# Kick-out diffusion limited by self-interstitial outflow

## 1. Species, conventions, premises

Kick-out reaction of zinc in silicon:

$$M_i \rightleftharpoons M_s + I .$$

$M_i$ is interstitial zinc, $M_s$ substitutional zinc, $I$ a silicon self-interstitial. Read to the right, a zinc atom takes a lattice site and the silicon atom that held the site becomes an interstitial.

Conventions:

- $C_i, C_s, C_I$ are numbers per volume. A bar marks the equilibrium value at the anneal temperature, in contact with the chosen zinc source: $\bar C_i, \bar C_s, \bar C_I$.
- $x$ is the coordinate normal to the wafer faces, $t$ is time. Fluxes $J$ are positive along $+x$.
- $G$ is the net rate per volume at which the reaction runs to the right.

Premises:

1. **One dimension, constant temperature.** $D_i$ and $D_I$ are constants, and transport is by Fick's law without drift.
2. **Immobile $M_s$.** Substitutional zinc moves by first becoming interstitial.
3. **No bulk sinks.** The crystal is dislocation-free, and self-interstitials neither cluster nor react with vacancies. The kick-out reaction is their one source or sink in the bulk.
4. **Local equilibrium.** The reaction is fast compared with transport. The solution is dilute and ideal, and the Fermi level is fixed and uniform, so the mass-action constant is uniform.
5. **Surfaces at equilibrium.** At both faces $C_i=\bar C_i$, $C_s=\bar C_s$, $C_I=\bar C_I$.
6. **Fast metal supply.** $C_i=\bar C_i$ throughout the wafer. Section 5 turns this into a condition on transport capacities.
7. **Dominant substitutional species.** $C_s\gg C_I$.

## 2. Balances

Substitutional zinc does not move, so it changes by reaction alone:

$$\frac{\partial C_s}{\partial t}=G. \tag{1}$$

Each forward event also creates one self-interstitial, which can diffuse:

$$\frac{\partial C_I}{\partial t}=D_I\frac{\partial^2 C_I}{\partial x^2}+G. \tag{2}$$

Subtract (2) from (1). The unknown rate $G$ cancels:

$$\frac{\partial}{\partial t}\,(C_s-C_I)=-D_I\frac{\partial^2 C_I}{\partial x^2}. \tag{3}$$

The difference $C_s-C_I$ is unchanged by the reaction. It rises at a point when self-interstitials leave that point by diffusion.

## 3. Mass action

By premise 4,

$$\frac{C_s C_I}{C_i}=\frac{\bar C_s\bar C_I}{\bar C_i}. \tag{4}$$

With $C_i=\bar C_i$ from premise 6,

$$C_I=\frac{\bar C_I\,\bar C_s}{C_s}. \tag{5}$$

Where zinc is below its solubility, $C_s<\bar C_s$, self-interstitials are supersaturated by the factor $\bar C_s/C_s$. The supersaturation holds back further uptake. Its gradient drives self-interstitials toward the faces, where $C_I=\bar C_I$.

## 4. The effective diffusivity

**Right side of (3).** Differentiate (5) once:

$$\frac{\partial C_I}{\partial x}=-\frac{\bar C_I\bar C_s}{C_s^2}\,\frac{\partial C_s}{\partial x}.$$

Multiply by $-D_I$ and differentiate again:

$$-D_I\frac{\partial^2 C_I}{\partial x^2}
=\frac{\partial}{\partial x}\left(\frac{D_I\bar C_I\bar C_s}{C_s^2}\,\frac{\partial C_s}{\partial x}\right). \tag{6}$$

**Left side of (3).** The time derivative of (5) is

$$\frac{\partial C_I}{\partial t}=-\frac{\bar C_I\bar C_s}{C_s^2}\frac{\partial C_s}{\partial t}=-\frac{C_I}{C_s}\frac{\partial C_s}{\partial t},$$

so that

$$\frac{\partial}{\partial t}(C_s-C_I)=\left(1+\frac{C_I}{C_s}\right)\frac{\partial C_s}{\partial t}. \tag{7}$$

**Reduction.** Premise 7 replaces the bracket in (7) by 1. Equations (3), (6) and (7) then give

$$\boxed{\;\frac{\partial C_s}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}\frac{\partial C_s}{\partial x}\right),\qquad
D_{\rm eff}=\frac{D_I\bar C_I}{\bar C_s}\left(\frac{\bar C_s}{C_s}\right)^{2}\;} \tag{8}$$

**Origin of the square.** Equation (6) says $D_{\rm eff}=D_I\,|dC_I/dC_s|$. Since $C_I\propto 1/C_s$, the slope is proportional to $1/C_s^2$. The lower $C_s$ is, the larger is the self-interstitial gradient, and hence the self-interstitial flux, that goes with a given zinc gradient.

**Flux reading.** From the first derivative of (5),

$$-D_{\rm eff}\frac{\partial C_s}{\partial x}=D_I\frac{\partial C_I}{\partial x}=-J_I .$$

The effective zinc flux is equal and opposite to the self-interstitial flux. Zinc enters at the rate at which self-interstitials get out.

**Without premise 7.** Let $N=C_s-C_I$. From (5), $dC_I/dC_s=-C_I/C_s$, hence

$$\frac{dC_I}{dN}=\frac{-C_I/C_s}{1+C_I/C_s}=-\frac{C_I}{C_s+C_I}.$$

Equation (3) becomes

$$\frac{\partial N}{\partial t}=\frac{\partial}{\partial x}\left(\frac{D_I C_I}{C_s+C_I}\,\frac{\partial N}{\partial x}\right). \tag{9}$$

This coefficient stays below $D_I$. For $C_I\ll C_s$ it tends to $D_IC_I/C_s=D_I\bar C_I\bar C_s/C_s^2$ and $N$ tends to $C_s$, which restores (8). By (5) the ratio that must be small is

$$\frac{C_I}{C_s}=\frac{\bar C_I}{\bar C_s}\left(\frac{\bar C_s}{C_s}\right)^2. \tag{10}$$

The condition is therefore $C_s\gg\sqrt{\bar C_I\bar C_s}$. It is stricter than $\bar C_s\gg\bar C_I$ when $C_s<\bar C_s$.

## 5. What fast supply means

Drop premise 6 for this section and let $C_i$ vary. Its balance is

$$\frac{\partial C_i}{\partial t}=D_i\frac{\partial^2C_i}{\partial x^2}-G. \tag{11}$$

Take the storage rates $\partial C_i/\partial t$ and $\partial C_I/\partial t$ to be small compared with $G=\partial C_s/\partial t$. Then (2) and (11) become

$$D_I\frac{\partial^2C_I}{\partial x^2}=-G,\qquad D_i\frac{\partial^2C_i}{\partial x^2}=G .$$

Their sum shows that $D_iC_i+D_IC_I$ is linear in $x$. By premise 5 it has the same value at both faces, so it is constant:

$$D_i(\bar C_i-C_i)=D_I(C_I-\bar C_I). \tag{12}$$

Define

$$s=\frac{C_s}{\bar C_s},\qquad w=\frac{C_I}{\bar C_I},\qquad r=\frac{D_I\bar C_I}{D_i\bar C_i},\qquad D_*=\frac{D_I\bar C_I}{\bar C_s}.$$

Equation (12) reads $C_i/\bar C_i=1-r(w-1)$. Mass action (4) reads $sw=C_i/\bar C_i$. Eliminate $C_i$:

$$sw=1-r(w-1)\quad\Rightarrow\quad w=\frac{1+r}{s+r}. \tag{13}$$

The zinc balance is $\partial s/\partial t=-D_*\,\partial^2w/\partial x^2$. Its diffusion coefficient is $-D_*\,dw/ds$:

$$D_r=D_*\,\frac{1+r}{(s+r)^2}. \tag{14}$$

Two limits follow at fixed $s$.

- $r\to0$: $D_r\to D_*/s^2$, which is (8). Self-interstitial outflow sets the pace.
- $r\to\infty$: $D_r\to D_*/r=D_i\bar C_i/\bar C_s$. Interstitial-metal inflow sets the pace, and the coefficient no longer depends on $C_s$.

The ratio of (14) to (8) is

$$\frac{D_r}{D_{\rm eff}}=\frac{1+r}{(1+r/s)^2}. \tag{15}$$

For $s\le1$, fast supply thus means $r\ll s$. Differentiating (12) gives $D_i\,\partial C_i/\partial x=-D_I\,\partial C_I/\partial x$. The zinc flux is carried by $M_i$. As $r\to0$ through growing $D_i\bar C_i$, the relative variation of $C_i$ vanishes while its flux stays finite. A uniform $C_i$ in premise 6 is therefore compatible with a zinc flux.

The diffusion coefficient $D_r$, in units of $D_*$, is plotted against $s$ for $r$ fixed at 0.01, 0.1, 1 and 10, together with the limit $r\to0$. The curves for small $r$ follow the limiting $1/s^2$ law while $s\gg r$ and level off where $s$ falls below $r$. At the largest $r$ the coefficient hardly depends on $s$, as expected when interstitial-metal inflow sets the pace.

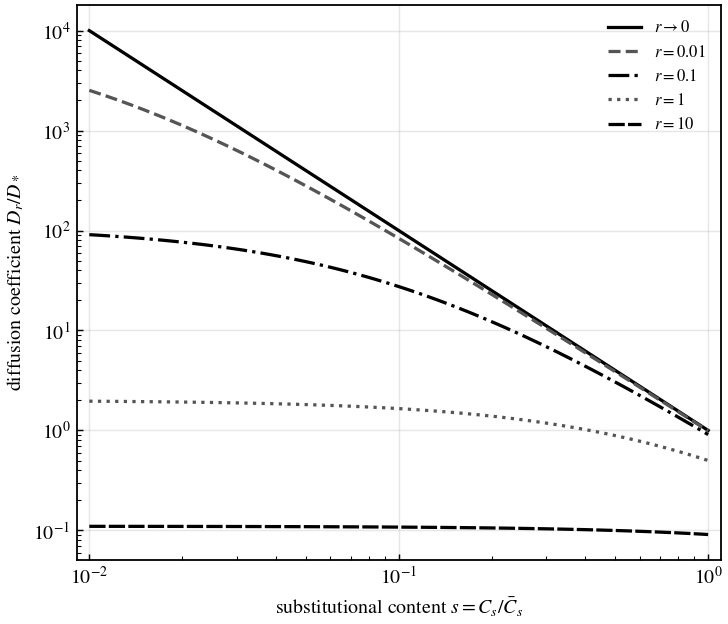

## 6. Filling a wafer from both faces

Return to all seven premises. Let the wafer occupy $-L\le y\le L$, with $y$ measured from the mid-plane. Since $w=1/s$, equation (8) becomes

$$\frac{\partial w}{\partial t}=D_*w^2\frac{\partial^2w}{\partial y^2},\qquad w(\pm L,t)=1. \tag{16}$$

**A separated solution.** Define a shape $u(y)$ through a parameter $p$ running over the real line:

$$y=L\,\mathrm{erf}(p),\qquad u=e^{-p^2}. \tag{17}$$

Then $u(0)=1$, and $u\to0$ at $y=\pm L$. With $dy/dp=(2L/\sqrt\pi)\,e^{-p^2}$,

$$\frac{du}{dy}=\frac{-2p\,e^{-p^2}}{(2L/\sqrt\pi)e^{-p^2}}=-\frac{\sqrt\pi}{L}\,p,$$

$$\frac{d^2u}{dy^2}=-\frac{\sqrt\pi}{L}\,\frac{dp}{dy}=-\frac{\pi}{2L^2}\,\frac1u . \tag{18}$$

Insert $\tilde w=f(t)\,u(y)$ into the differential equation in (16):

$$f'u=D_*f^3u^2\left(-\frac{\pi}{2L^2u}\right)\quad\Rightarrow\quad f'=-\frac{\pi D_*}{2L^2}f^3 .$$

Hence $d(f^{-2})/dt=-2f'/f^3=\pi D_*/L^2$. Let $f(0)=1/s_0$. Integration gives

$$g(t)\equiv\frac1{f(t)}=\sqrt{s_0^2+\frac{\pi D_*t}{L^2}} . \tag{19}$$

This $\tilde w$ vanishes at the faces, whereas the wafer has $w=1$ there. The difference can be bounded.

**Starting profile.** Choose the model profile

$$w(y,0)=1+\left(\frac1{s_0}-1\right)u(y),\qquad 0<s_0<1. \tag{20}$$

It has the equilibrium value at the faces and $s=s_0$ at the mid-plane. Because $0\le u\le1$, it satisfies $\tilde w\le w\le1+\tilde w$ at $t=0$. The same inequalities hold at the faces at all times, where they read $0\le1\le1$.

**Claim.** For a positive solution $w$ of (16) and (20), continuous up to the boundary and smooth inside,

$$\tilde w\le w\le1+\tilde w\quad\text{at all later times.} \tag{21}$$

*Lower bound.* Put $z=w-\tilde w$. Subtract the two differential equations and regroup:

$$z_t=D_*w^2z_{yy}+D_*(w+\tilde w)\,\tilde w_{yy}\,z. \tag{22}$$

Suppose $z$ becomes negative somewhere up to a time $\tau$. Then it has a negative minimum over $|y|\le L$, $0\le t\le\tau$. The minimum lies inside the wafer at $t>0$, because $z\ge0$ at the start and at the faces. At this point $z_t\le0$ and $z_{yy}\ge0$. By (18), $\tilde w_{yy}<0$, so the last term of (22) is positive. The right side is positive and the left side is not, a contradiction.

*Upper bound.* Put $v=1+\tilde w$. Since $\tilde w_{yy}<0$ and $v>\tilde w$,

$$v_t=D_*\tilde w^2\tilde w_{yy}>D_*v^2v_{yy}.$$

With $z=v-w$, the same regrouping gives

$$z_t>D_*w^2z_{yy}+D_*(v+w)\,v_{yy}\,z .$$

A negative interior minimum again requires $z_t\le0$ on the left and a positive right side, a contradiction. This proves (21).

**Mid-plane content.** At $y=0$, $\tilde w=1/g$. Inverting (21) gives

$$\boxed{\;\frac{g}{1+g}\le\frac{C_s(0,t)}{\bar C_s}\le g,\qquad g=\sqrt{s_0^2+\frac{\pi D_I\bar C_I\,t}{\bar C_sL^2}}\;} \tag{23}$$

The relative width of the bracket, measured from its upper end, is $g/(1+g)$. It is small for $g\ll1$. In that range, once $\pi D_*t/L^2\gg s_0^2$, the mid-plane content grows as $\sqrt t$ and is inversely proportional to $L$.

**Where the premises are tested hardest.** The maximum principle for (16) bounds $w$ by its largest starting value, $1/s_0$. Thus $s\ge s_0$ at all later times. By (10), $C_I/C_s$ is largest at the mid-plane at the start. The quantity $r/s$ is largest there too.

## 7. Numerical illustration: zinc at 1050 °C

Take a dislocation-free silicon wafer of half-thickness $L=$ 0.025 cm, annealed for 14400 s with zinc supplied at both faces. Its starting profile is (20) with $s_0=$ 0.04.

The transport data are assumed parameters of a model system at this temperature:

| Assumed quantity | Value |
|---|---|
| $D_I$ | 10⁻⁵ cm²/s |
| $\bar C_I$ | 2 × 10¹¹ cm⁻³ |
| $\bar C_s$ | 2 × 10¹⁶ cm⁻³ |
| $r$ | 10⁻⁴ |

**Check of the premises.** At the starting mid-plane, (10) gives $C_I/C_s=$ 0.00625, and (15) gives $D_r/D_{\rm eff}=$ 0.9951. The first number is below one hundredth and the second is within one hundredth of 1. The model is in the self-interstitial-limited regime.

**Diffusivity.** At the faces $C_s=\bar C_s$, so

$D_{\rm eff}=D_*=$ 1.00 × 10⁻¹⁰ cm²/s.

At the starting mid-plane,

$D_{\rm eff}=D_*/s_0^2=$ 6.25 × 10⁻⁸ cm²/s,

larger by the factor 625.

**Uptake.** Equation (19) gives $g=$ 0.0940 at the end of the anneal. By (23), the mid-plane zinc content then lies between

1.72 × 10¹⁵ cm⁻³ and 1.88 × 10¹⁵ cm⁻³.

It started at 8.00 × 10¹⁴ cm⁻³, so it has more than doubled. Over the same time the mid-plane diffusivity has fallen to a value between 1.13 × 10⁻⁸ and 1.35 × 10⁻⁸ cm²/s. These values belong to the model with the assumed parameters and to the reduced equation (8).